## Do all BCl₃ molecules share one heavy-chlorine fraction?

I am checking the isotope pattern of $\mathrm{BCl_3^+}$ in an aluminium etch chamber, with gas flowing and the plasma not yet lit. The ions are singly charged, and $m/z$ means the nominal mass number. I take ionisation, transmission and detection to be independent of isotope, and no other ion to contribute to these peaks.

**Where the assumption enters.** Let $b$ be the $^{10}\mathrm{B}$ fraction and $f$ the $^{37}\mathrm{Cl}$ fraction. Independent filling of the four sites gives

$$S(x)=\left[b\,x^{10}+(1-b)x^{11}\right]\left[(1-f)x^{35}+f\,x^{37}\right]^3 ,$$

where the coefficient of $x^m$ is the relative intensity at $m/z=m$. Chlorine moves a peak by two units, so the $^{10}\mathrm{B}$ peaks are odd, the $^{11}\mathrm{B}$ peaks are even, and the two series do not overlap. Within either series, the peak with $k$ heavy chlorines has weight

$$P_k=\binom{3}{k}f^k(1-f)^{3-k}.$$

The cube uses the same $f$ for every molecule. I now drop that.

**First correction.** Suppose the BCl₃ comes from several streams that exchange no chlorine and have the same $b$. Sites are still filled independently within a stream, but $f=\bar f+\varepsilon$ varies between streams, with $\langle\varepsilon\rangle=0$ and $\langle\varepsilon^2\rangle=\sigma^2$, averaged over molecules. Let $y$ count heavy chlorines, and put $A=1-\bar f+\bar f y$. Then

$$\left\langle\left[A+\varepsilon(y-1)\right]^3\right\rangle=A^3+3\sigma^2A(y-1)^2+\langle\varepsilon^3\rangle(y-1)^3 .$$

The linear term has averaged to zero, so the first correction is of second order in the spread. Its coefficients are

$$\Delta_0=3\sigma^2(1-\bar f),\quad \Delta_1=3\sigma^2(3\bar f-2),\quad \Delta_2=3\sigma^2(1-3\bar f),\quad \Delta_3=3\sigma^2\bar f .$$

They sum to zero. The cause is a correlation between sites: two chosen sites are both heavy with probability $\langle f^2\rangle=\bar f^2+\sigma^2$, not $\bar f^2$.

**Size in the chamber.** My model has two streams supplying equal numbers of molecules, with assumed heavy fractions 0.20 and 0.30. Hence $\bar f=$ 0.250 and $\sigma^2=$ 0.00250. The two deviations are equal and opposite, so $\langle\varepsilon^3\rangle=0$ and $P_k+\Delta_k$ is the complete answer for this model. For the $^{11}\mathrm{B}$ series, normalised to one:

| $k$ | $m/z$ | $P_k(\bar f)$ | $\Delta_k$ | $\Delta_k/P_k$ (%) |
|---|---|---|---|---|
| 0 | 116 | 0.422 | 0.00562 | 1.33 |
| 1 | 118 | 0.422 | −0.00937 | −2.22 |
| 2 | 120 | 0.141 | 0.00187 | 1.33 |
| 3 | 122 | 0.0156 | 0.00187 | 12 |

The all-heavy peak has the largest relative change, $\Delta_3/P_3=3\sigma^2/\bar f^2$.

The spread $\sigma$ is varied in the plot of $\Delta_k/P_k$, for two equal streams with the mean held at $\bar f=$ 0.250; the vertical line marks the model in the table, $\sigma=$ 0.0500. All the changes grow as $\sigma^2$, but the all-heavy peak pulls far ahead of the others, while only the $k=1$ peak loses intensity. The curves for $k=0$ and $k=2$ coincide at this mean.

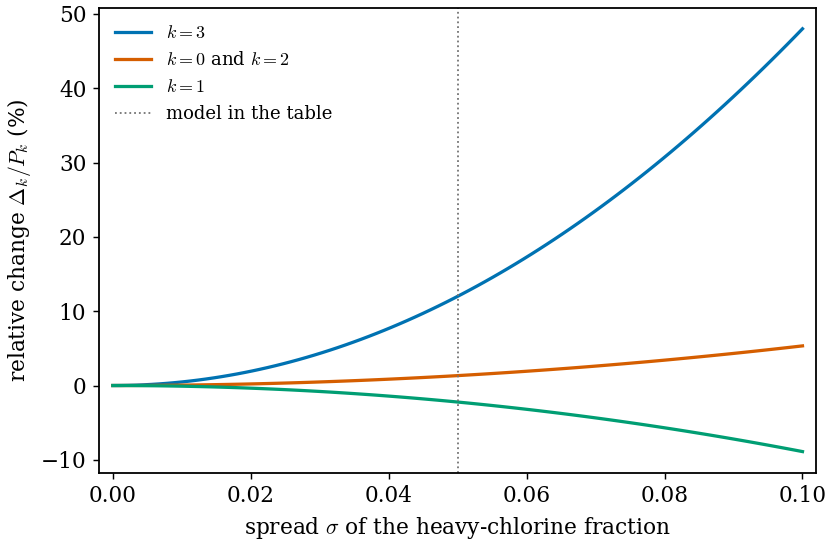

**What this does to my reading of $f$.** If I use only the first two peaks, with $r=I_1/I_0$, the single-$f$ formula gives $f_{\rm app}=r/(3+r)=$ 0.243, below the true mean. If I use all four, $\sum_k k I_k/(3\sum_k I_k)$ returns $\bar f$, because the correction carries the factor $(y-1)^2$ and its first derivative vanishes at $y=1$.

Complete chlorine exchange between the streams, with random refilling from the common pool, would give every molecule the same $\bar f$. Then $\sigma^2=0$, and the binomial pattern returns.